## Logarithmic heating of an ion-triggered current filament

A current filament of constant power per unit length $P$ and Gaussian radius $a$, switched on at $t=0$, raises the temperature on its axis by

$$\theta(0,t)=\frac{P}{4\pi k}\,\ln\!\left(1+\frac{4Dt}{a^2}\right),\qquad P=IE .$$

Here $k$ is the thermal conductivity, $D$ the thermal diffusivity, $I$ the filament current and $E$ the local electric field. The derivation below also gives the time at which the axis reaches a damage threshold, the radius of the damaged core, and a lower bound on the leakage current that this core carries.

### Premises and conventions

1. The filament runs along $z$ through a layer that is laterally unbounded. No heat crosses the two end faces, and nothing depends on $z$. The distance from the axis is $r$.
2. The medium is isotropic, with constant $k$ and constant heat capacity per unit volume $C$. The diffusivity is $D=k/C$.
3. The ion strike starts the filament at $t=0$. Heat deposited by the ion itself is left out, so the temperature rise $\theta(r,t)$ above ambient obeys $\theta(r,0)=0$.
4. For $t>0$ the field $E$ is uniform, constant and parallel to $z$. The current density is parallel to it, with the constant profile
$$J(r)=\frac{I}{\pi a^2}\,e^{-r^2/a^2}.$$
Thus $a$ is the radius at which $J$ has fallen to $1/e$ of its axial value.
5. All Joule heat enters the lattice where it is released. Damage changes neither $k$, $C$ nor the heat source during the pulse, and no latent heat is included.

### Heat source

The Joule power per unit volume is $q(r)=J(r)E$. Its integral over the cross-section is

$$P=\int_0^\infty J(r)\,E\;2\pi r\,dr=\frac{2IE}{a^2}\int_0^\infty r\,e^{-r^2/a^2}dr=IE ,$$

because the last integral equals $a^2/2$. Therefore

$$q(r)=\frac{P}{\pi a^2}\,e^{-r^2/a^2}.$$

Energy conservation and Fourier's law give $C\,\partial_t\theta=k\nabla^2\theta+q$. Division by $C$ yields

$$\frac{\partial\theta}{\partial t}=D\,\frac1r\frac{\partial}{\partial r}\!\left(r\frac{\partial\theta}{\partial r}\right)+\frac{q(r)}{C}.$$

### Spreading of one heat deposit

Consider the normalized Gaussian

$$G(r,\tau)=\frac{e^{-r^2/w}}{\pi w},\qquad w=a^2+4D\tau .$$

Since $dw/d\tau=4D$, its time derivative is

$$\frac{\partial G}{\partial\tau}=4D\,\frac{\partial G}{\partial w}=4D\left(\frac{r^2}{w^2}-\frac1w\right)G .$$

The radial derivative is $\partial_rG=-(2r/w)G$, so

$$\frac1r\frac{\partial}{\partial r}\!\left(r\frac{\partial G}{\partial r}\right)
=\frac1r\frac{\partial}{\partial r}\!\left(-\frac{2r^2}{w}G\right)
=\left(\frac{4r^2}{w^2}-\frac4w\right)G .$$

Multiplication by $D$ reproduces $\partial_\tau G$. Hence $G$ solves the source-free heat equation, and it starts from $G(r,0)=q(r)/P$. Heat released with the filament's profile stays Gaussian, while its squared radius grows from $a^2$ to $a^2+4D\tau$.

### Superposition of the deposits

Between $s$ and $s+ds$ the filament releases the heat $P\,ds$ per unit length. At time $t$ this heat has spread for $\tau=t-s$. Summing the contributions gives

$$\theta(r,t)=\frac PC\int_0^tG(r,t-s)\,ds=\frac PC\int_0^tG(r,\tau)\,d\tau .$$

To verify this expression, differentiate the first integral. Its upper limit contributes $PG(r,0)/C=q/C$, and its integrand contributes $D\nabla^2\theta$ by the preceding result. The heat equation is therefore satisfied, and $\theta(r,0)=0$. Since $G(r,\tau)\le 1/(\pi a^2)$, the solution is bounded on every finite time interval. The uniqueness theorem for bounded solutions of the heat equation in the plane then makes it the required solution.

Now use $w$ as the integration variable, with $d\tau=dw/(4D)$ and $CD=k$:

$$\theta(r,t)=\frac{P}{4\pi k}\int_{a^2}^{a^2+4Dt}\frac{e^{-r^2/w}}{w}\,dw .$$

On the axis the exponential equals one. The integral is then $\ln[(a^2+4Dt)/a^2]$, which proves

$$\boxed{\theta(0,t)=\frac{P}{4\pi k}\ln\!\left(1+\frac{4Dt}{a^2}\right)}$$

For $r>0$, the substitution $u=r^2/w$ gives $dw/w=-du/u$. With the exponential integral $E_1(x)=\int_x^\infty e^{-u}\,du/u$,

$$\theta(r,t)=\frac{P}{4\pi k}\left[E_1\!\left(\frac{r^2}{a^2+4Dt}\right)-E_1\!\left(\frac{r^2}{a^2}\right)\right].$$

### Limits and the role of conductivity

For $4Dt\ll a^2$, the expansion $\ln(1+x)= x+O(x^2)$ gives

$$\theta(0,t)\to\frac{Pt}{\pi Ca^2}.$$

This is heating without diffusion: the axial power density $P/(\pi a^2)$ multiplied by $t/C$. For $4Dt\gg a^2$, the rise approaches $(P/4\pi k)\ln(4Dt/a^2)$, so each further tenfold increase in time adds $(P/4\pi k)\ln 10$.

The dependence on $k$ at fixed $C$ follows from the time integral

$$\theta(0,t)=\frac{P}{\pi}\int_0^t\frac{d\tau}{Ca^2+4k\tau}.$$

For every $\tau>0$ the integrand decreases as $k$ increases. A lower thermal conductivity therefore gives a hotter axis at the same power, radius, heat capacity and time.

### From heating to damage and leakage

Let the lattice be permanently damaged wherever the temperature rise reaches a threshold $\theta_d$. Define

$$\lambda=\frac{4\pi k\theta_d}{P}=\frac{4\pi k\theta_d}{IE}.$$

Setting $\theta(0,t_d)=\theta_d$ and solving for time gives the onset of damage on the axis:

$$t_d=\frac{a^2}{4D}\left(e^{\lambda}-1\right).$$

Doubling $IE$ replaces $\lambda$ by $\lambda/2$. Because $e^\lambda-1=(e^{\lambda/2}-1)(e^{\lambda/2}+1)$, the onset time is divided by $e^{\lambda/2}+1$, which exceeds 2.

Suppose that the pulse ends at $t_p>t_d$. The integral over $w$ shows that $\theta(r,t_p)$ decreases continuously with $r$, from a value above $\theta_d$ on the axis towards zero. There is thus one radius $r_d$ satisfying

$$E_1\!\left(\frac{r_d^2}{a^2+4Dt_p}\right)-E_1\!\left(\frac{r_d^2}{a^2}\right)=\lambda .$$

Every point with $r\le r_d$ has reached the threshold by the end of the pulse. Heat that spreads afterwards can add to the damaged region but cannot remove damage. The damaged cross-section is therefore at least $\pi r_d^2$.

To connect damage with leakage, let the damaged material retain an electrical conductivity $\sigma_d$ along the full length of the layer. In a later blocking state, let the field $E_L$ be uniform and parallel to $z$, and let no current elsewhere flow against it. Integration of $\sigma_dE_L$ over the core then gives

$$I_L\ge\pi r_d^2\,\sigma_dE_L .$$

At fixed $k$, $C$, $a$, $\theta_d$ and $t_p$, a larger product $IE$ lowers $\lambda$. Since the left side of the equation for $r_d$ decreases with $r_d$, the core radius and the leakage bound both increase.

### Numerical illustration: a model oxide diode

A model diode with an oxide drift layer represents the setting of a $\beta$-Ga$_2$O$_3$ power diode. All values in the following table are assumed parameters, so the results belong to this model.

| Assumed quantity | Value |
|---|---|
| Thermal conductivity $k$ | 10 W/(m K) |
| Heat capacity per volume $C$ | 3 J/(cm³ K) |
| Filament radius $a$ | 100 nm |
| Filament current $I$ | 1 mA |
| Local field $E$ | 10⁶ V/cm |
| Pulse duration $t_p$ | 3 ns |
| Damage threshold $\theta_d$ | 1000 K |
| Conductivity of damaged core $\sigma_d$ | 1 A/(V m) |
| Later blocking field $E_L$ | 10⁵ V/cm |

The power per unit length is $P=IE=$ 1.00 × 10⁵ W/m, and the diffusivity is $D=k/C=$ 0.0333 cm²/s. The temperature scale $P/(4\pi k)$ is 796 K, while the diffusion time $a^2/(4D)$ is 0.750 ns. At the end of the pulse,

$$\theta(0,t_p)=\frac{P}{4\pi k}\ln\!\left(1+\frac{4Dt_p}{a^2}\right)$$

equals 1280 K. The axis reaches the damage threshold at $t_d=$ 1.89 ns, before the pulse ends.

Solving the equation for the core radius gives $r_d=$ 71.5 nm. The corresponding lower bound on the later leakage current is 161 nA.

With an assumed conductivity of 100 W/(m K) and all other inputs unchanged, the axial rise at $t_p$ is 296 K. This lies below the threshold, so the same filament current and field leave no damaged core in the more conductive model layer.

The plot below shows the axial rise $\theta(0,t)$ for a filament that stays on, with conductivities of 10 and 100 W/(m K) and with $P=$ 1.00 × 10⁵ W/m, $C=$ 3 J/(cm³ K) and $a=$ 100 nm held fixed. The two curves start out together, where diffusion hardly matters, and each later becomes a straight line on the logarithmic time axis, with a slope proportional to $1/k$. The curve for the lower conductivity crosses the damage threshold at $t_d$, while the other stays below it over the whole range shown.

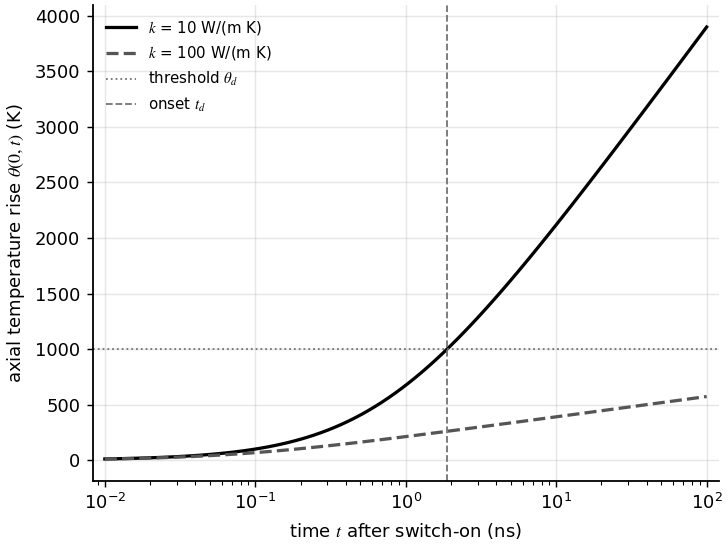

